\section*{Photofragment flux from a sheet beam: predicting the response}

An ArF laser beam, shaped into a thin sheet, passes at height $h$ over a substrate on which a nitride film is to grow. It photolyses ammonia in a buffer gas, and one kind of nitrogen-bearing fragment is followed from the beam to the surface. The quantity to be predicted is the flux $F$, the number of fragments lost at the surface per unit area and time. If a fixed fraction of them is built into the film, each ratio of fluxes below is also a ratio of growth rates.

\subsection*{Premises}

The results hold under the following premises.
\begin{enumerate}
\item The gas fills the half-space $z>0$ above the substrate, is at rest and has a uniform temperature $T$. The fragments are dilute, have number density $n$ and diffuse with coefficient $D$. Diffusion parallel to the surface is left out.
\item A scavenger of uniform density removes fragments at the rate $kn$ per unit volume. Reactions between fragments are left out.
\item The surface removes fragments at the rate $F=k_w n(0)$, which defines the surface loss velocity $k_w$.
\item The beam is a plane of zero thickness. It creates $S$ fragments per unit area and time by one-photon absorption, with cross-section $\sigma$ and yield $\phi$, in ammonia whose density $n_A=p_A/(k_BT)$ is held uniform and constant.
\item At fixed $T$, the coefficient $D$ is inversely proportional to the total pressure $p$ and independent of composition, and $k$ is proportional to the partial pressure of the scavenger. The parameters $k_w$, $\sigma$ and $\phi$ do not depend on the pressures.
\end{enumerate}

Pulses of energy $E$, repetition rate $f$ and wavelength $\lambda$ enter the gas as a sheet of width $w$. Each photon carries the energy $\varepsilon=2\pi\hbar c/\lambda$. By the Beer--Lambert law, the mean source after a path $x$ through the gas is
\begin{equation}
S=\phi\,\sigma n_A\,\frac{Ef}{w\varepsilon}\,e^{-\tau},\qquad \tau=\sigma n_A x .
\label{eq:source}
\end{equation}

\subsection*{From the source to the flux}

\paragraph{Predict.} The pulse energy is halved and the repetition rate is doubled. Does the mean flux change?

\paragraph{Answer.} It does not. The diffusion equation is linear with constant coefficients, and once the density repeats from pulse to pulse, $\partial n/\partial t$ averages to zero over a period. From here on $n$ and $F$ denote averages over a period. They obey
\begin{equation}
D\,n''-k\,n=-S\,\delta(z-h),\qquad D\,n'(0)=k_w n(0),\qquad n(\infty)=0 ,
\label{eq:problem}
\end{equation}
where primes denote derivatives with respect to $z$. The pulses enter through the product $Ef$ in Eq.~\eqref{eq:source}, and this product is unchanged.

Away from the sheet the solutions are $e^{\pm z/L}$, with the diffusion length $L=\sqrt{D/k}$. Integrating Eq.~\eqref{eq:problem} across the sheet shows that $n'$ drops there by $S/D$. The decaying solution with this drop is
\begin{equation}
n(z)=\frac{SL}{2D}\left[e^{-|z-h|/L}+r\,e^{-(z+h)/L}\right],
\label{eq:profile}
\end{equation}
with a constant $r$ to be fixed by the surface.

\paragraph{Predict.} What is $r$ for an inert surface, and what is it for a perfect sink?

\paragraph{Answer.} An inert surface requires $n'(0)=0$, so $r=1$. A perfect sink requires $n(0)=0$, so $r=-1$. For the general case define
\begin{equation}
a=\frac{h}{L}=h\sqrt{\frac{k}{D}},\qquad B=\frac{k_wL}{D}=\frac{k_w}{\sqrt{Dk}} .
\label{eq:groups}
\end{equation}
The surface condition becomes $1-r=B(1+r)$, so $r=(1-B)/(1+B)$. The flux $F=Dn'(0)=\tfrac12 S(1-r)e^{-a}$ is then
\begin{equation}
F=\frac{S\,e^{-h/L}}{1+D/(Lk_w)}=S\,e^{-a}\,\frac{B}{1+B} .
\label{eq:flux}
\end{equation}

The \emph{transit factor} $e^{-a}$ is the fraction of the fragments that a perfect sink would collect. The \emph{capture factor} $B/(1+B)=k_w/(k_w+\sqrt{Dk})$ describes a competition. Fragments released at the surface form the profile $n(0)e^{-z/L}$, from which the gas removes $kL\,n(0)=\sqrt{Dk}\,n(0)$ per unit area and time while the surface removes $k_wn(0)$. The share taken by the gas is
\begin{equation}
\theta=\frac{1}{1+B} .
\end{equation}

\subsection*{The reference state and its slopes}

The operating conditions are $T=500$~K and $p=150$~Pa, with $p_A=20$~Pa of ammonia and $2$~Pa of scavenger. The beam has $\lambda=193$~nm, $E=2$~mJ, $f=200$~Hz, $w=4$~cm and $h=2$~mm, and the flux is evaluated at $x=20$~cm.

The assumed parameters of the model are $\sigma=5 \times 10^{-18}\ \mathrm{cm^2}$, $\phi=1$, $D=400\ \mathrm{cm^2\,s^{-1}}$ and $k=1600\ \mathrm{s^{-1}}$. Two model surfaces are compared: a \emph{slow} one with an assumed $k_w=200\ \mathrm{cm\,s^{-1}}$ and a \emph{fast} one with an assumed $k_w=4000\ \mathrm{cm\,s^{-1}}$. All numerical results below belong to this model.

These inputs give $\tau=0.290$, $S=1.05 \times 10^{15}\ \mathrm{cm^{-2}\,s^{-1}}$, $L=5$~mm and $a=0.400$. The slow surface has $B=0.250$ and $\theta=0.800$, and it receives $F=1.41 \times 10^{14}\ \mathrm{cm^{-2}\,s^{-1}}$. The fast surface has $B=5$ and $\theta=0.167$, and it receives $F=5.88 \times 10^{14}\ \mathrm{cm^{-2}\,s^{-1}}$.

For a parameter $y$, define the slope $s_y=\partial\ln F/\partial\ln y$. Equation~\eqref{eq:flux} gives
\begin{equation}
d\ln F=d\ln S-a\,d\ln a+\theta\,d\ln B ,
\end{equation}
and inserting Eq.~\eqref{eq:groups} yields
\begin{equation}
s_h=-a,\qquad s_{k_w}=\theta,\qquad s_k=-\frac{a+\theta}{2},\qquad s_D=\frac{a-\theta}{2} .
\label{eq:slopes}
\end{equation}
The last three add to zero, as they must: multiplying $k_w$, $k$ and $D$ by a common factor leaves $a$ and $B$ unchanged. Each change below starts from the reference state, and $R$ denotes the new flux divided by the old.

\subsection*{Change 1: the beam is raised}

\paragraph{Predict.} The height $h$ is doubled. Is the flux halved, and which surface loses the larger fraction?

\paragraph{Reasoning.} The height appears in the transit factor and not in the capture factor, so both surfaces lose the same fraction. Doubling $h$ squares the transit factor. The flux would be halved for $a=\ln 2$; here $a$ is smaller, so less than half is lost.

\paragraph{Calculation.}
\begin{equation}
R_1=e^{-a}=0.670 .
\end{equation}

Suppose instead that the same source is spread evenly over a thickness $b<2h$ centred on the original height. Because $e^{-z/L}$ is convex, the lower half gains more than the upper half loses. By linearity, the ratio is an average over thin sheets:
\begin{equation}
R_b=\frac1b\int_{-b/2}^{b/2}e^{-u/L}\,du=\frac{\sinh(b/2L)}{b/2L} .
\end{equation}
For $b=2$~mm the gain is $0.67$ per cent.

\subsection*{Change 2: the surface becomes more reactive}

\paragraph{Predict.} The velocity $k_w$ is doubled. Since $F=k_wn(0)$, does the flux double?

\paragraph{Reasoning.} A more reactive surface depletes the gas next to it, so $n(0)$ falls and the gain is less than twofold. The surface gains at the expense of the share $\theta$ that the gas was taking. That share is larger above the slow surface, which therefore responds more strongly.

\paragraph{Calculation.} With $B\to2B$ and $a$ fixed,
\begin{equation}
R_2=\frac{2(1+B)}{1+2B} .
\end{equation}
This is $1.67$ for the slow surface and $1.09$ for the fast one. The density at the surface is multiplied by $R_2/2$, which is $0.833$ and $0.545$ respectively.

\subsection*{Change 3: more scavenger}

\paragraph{Predict.} Scavenger replaces some buffer gas, so that $k$ doubles at fixed $D$ and $S$. What is the sign of the effect, and is its size the same for both surfaces?

\paragraph{Reasoning.} The length $L$ shrinks by a factor $\sqrt2$, which lowers the transit factor. The competing velocity $\sqrt{Dk}$ grows by the same factor, which lowers the capture factor. Both effects reduce the flux. The second is weighted by $\theta$ in Eq.~\eqref{eq:slopes}, so the slow surface loses the larger fraction.

\paragraph{Calculation.} With $a\to\sqrt2\,a$ and $B\to B/\sqrt2$,
\begin{equation}
R_3=e^{-(\sqrt2-1)a}\,\frac{1+B}{\sqrt2+B} .
\end{equation}
The exponential is $0.847$ for both surfaces. The complete ratio is $0.636$ for the slow surface and $0.793$ for the fast one.

\subsection*{Change 4: more buffer gas}

\paragraph{Predict.} Buffer gas is added until the total pressure has doubled, with the partial pressures of ammonia and scavenger fixed. Then $D$ is halved while $k$ and $S$ stay the same. Must slower diffusion lower the flux?

\paragraph{Reasoning.} The length $L$ shrinks as in Change 3, and the transit factor falls by the same amount. This time, however, $\sqrt{Dk}$ falls: fragments that have reached the surface stay in a thinner layer next to it, and the capture factor rises. The slope with respect to pressure is $-s_D=(\theta-a)/2$. The slow surface has $\theta>a$ and starts by gaining, whereas the fast surface has $\theta<a$ and loses.

\paragraph{Calculation.} With $a\to\sqrt2\,a$ and $B\to\sqrt2\,B$,
\begin{equation}
R_4=e^{-(\sqrt2-1)a}\,\frac{\sqrt2\,(1+B)}{1+\sqrt2\,B} .
\end{equation}
This is $1.11$ for the slow surface and $0.891$ for the fast one. The same change of the gas moves the two fluxes in opposite directions.

\paragraph{Predict.} Does the slow surface keep gaining as more buffer gas is added?

\paragraph{Answer.} As $D$ decreases, $a$ grows without bound and $\theta$ falls, so $\theta-a$ passes through zero once, from positive to negative. The flux has its maximum at that point. Since $B=k_w/(kL)$, the condition $a=\theta$ reads $L^2-hL-hk_w/k=0$, with the positive root
\begin{equation}
L_*=\frac h2\left(1+\sqrt{1+\frac{4k_w}{kh}}\right),\qquad D_*=kL_*^2 .
\end{equation}
The corresponding total pressure is $pD/D_*$, where $p$ and $D$ are the reference values. It is $455$~Pa for the slow surface and $56.6$~Pa for the fast one. The reference pressure lies between the two, which accounts for the opposite slopes.

The plot below shows the flux to each surface, divided by its reference value, as buffer gas changes the total pressure at fixed $k$, $S$ and $h=2$~mm. The curves cross at the reference pressure of $150$~Pa, where the fast surface is already past its maximum and the slow one is still gaining. At high pressure both fluxes fall, because the loss in the transit factor outweighs the gain in the capture factor.

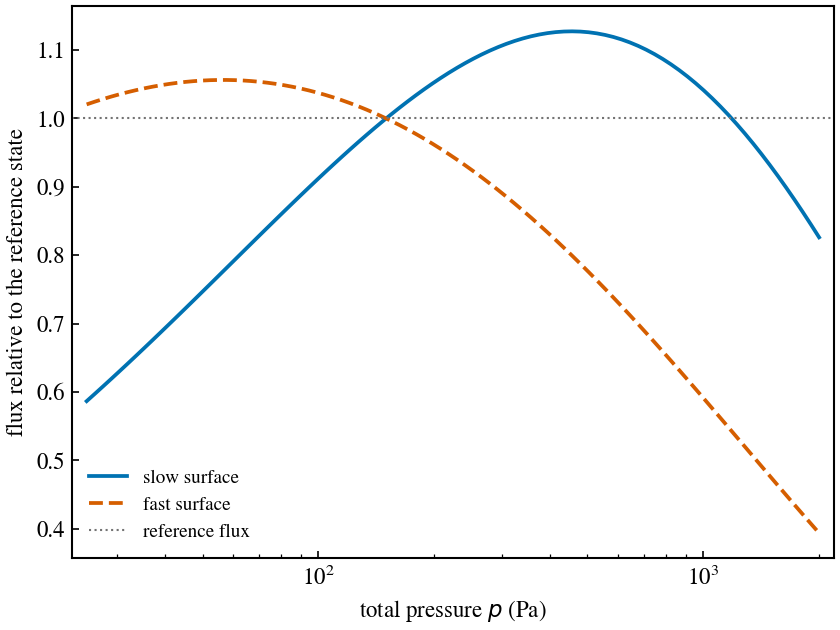

\subsection*{Change 5: more ammonia}

\paragraph{Predict.} Ammonia replaces some buffer gas, so that $p_A$ doubles at fixed $D$ and $k$. Does the flux rise everywhere along the beam?

\paragraph{Reasoning.} Transport is unchanged, so $F$ follows $S$. There are twice as many absorbers at each point, but fewer photons survive the path to that point. Equation~\eqref{eq:source} gives the slope $1-\tau$. The flux rises near the entrance of the beam and falls far along it.

\paragraph{Calculation.} For either surface,
\begin{equation}
R_5=2e^{-\tau}=1.50 .
\end{equation}
The gain becomes a loss where the original optical depth exceeds $\ln2$, that is, beyond $x=47.8$~cm. Uniformity along the beam worsens, because the gradient $d\ln F/dx=-\sigma n_A$ doubles in magnitude, from $1.45$ to $2.90$ per cent per centimetre.

\subsection*{Change 6: higher pressure at fixed composition}

\paragraph{Predict.} All partial pressures are multiplied by a factor $q$. Do the two surfaces respond differently, as they did in Changes 3 and 4?

\paragraph{Reasoning.} Now $k\to qk$ and $D\to D/q$. The product $Dk$ is fixed, so the capture factor is fixed and both surfaces respond alike. The length $L$ falls as $1/q$, so $a$ and $\tau$ both grow in proportion to $q$. The slope is the sum of three contributions,
\begin{equation}
(1-\tau)+s_k-s_D=1-\tau-a=0.310 ,
\end{equation}
and a small increase of pressure raises the flux.

\paragraph{Calculation.} Equations~\eqref{eq:source} and \eqref{eq:flux} give
\begin{equation}
R_6(q)=q\,e^{-(q-1)(a+\tau)} ,
\end{equation}
with $a$ and $\tau$ at their reference values. The maximum lies at $q=1/(a+\tau)=1.45$, where $R_6=1.06$. Doubling the pressure steps across this maximum and gives $R_6(2)=1.003$, within one per cent of the starting flux despite the positive initial slope.

\subsection*{Slopes against finite changes}

If a slope $s$ stayed constant, doubling the parameter would multiply the flux by $2^s$. The table compares this estimate with the calculated ratio. Its fourth row uses the slope $-s_D$.

\begin{center}
\begin{tabular}{lcccccc}
\hline
 & \multicolumn{3}{c}{Slow surface} & \multicolumn{3}{c}{Fast surface}\\
Quantity doubled & $s$ & $2^s$ & $R$ & $s$ & $2^s$ & $R$\\
\hline
Beam height & $-0.40$ & $0.76$ & $0.67$ & $-0.40$ & $0.76$ & $0.67$\\
Surface loss velocity & $0.80$ & $1.74$ & $1.67$ & $0.17$ & $1.12$ & $1.09$\\
Scavenger pressure & $-0.60$ & $0.66$ & $0.64$ & $-0.28$ & $0.82$ & $0.79$\\
Total pressure, by buffer gas & $0.20$ & $1.15$ & $1.11$ & $-0.12$ & $0.92$ & $0.89$\\
Ammonia pressure & $0.71$ & $1.64$ & $1.50$ & $0.71$ & $1.64$ & $1.50$\\
All partial pressures & $0.31$ & $1.24$ & $1.00$ & $0.31$ & $1.24$ & $1.00$\\
\hline
\end{tabular}
\end{center}

In each row the slope decreases as the doubled quantity grows. Hence $\ln F$ is concave in the logarithm of that quantity and lies below its tangent, so $R<2^s$ throughout the table.

\paragraph{Predict.} All partial pressures are doubled and the beam is lowered to half its height. What happens to the flux?

\paragraph{Answer.} Both $h$ and $L$ are halved, so $a$ is unchanged, and $B$ is unchanged as in Change 6. The flux follows the source and is multiplied by $2e^{-\tau}=1.50$ on either surface.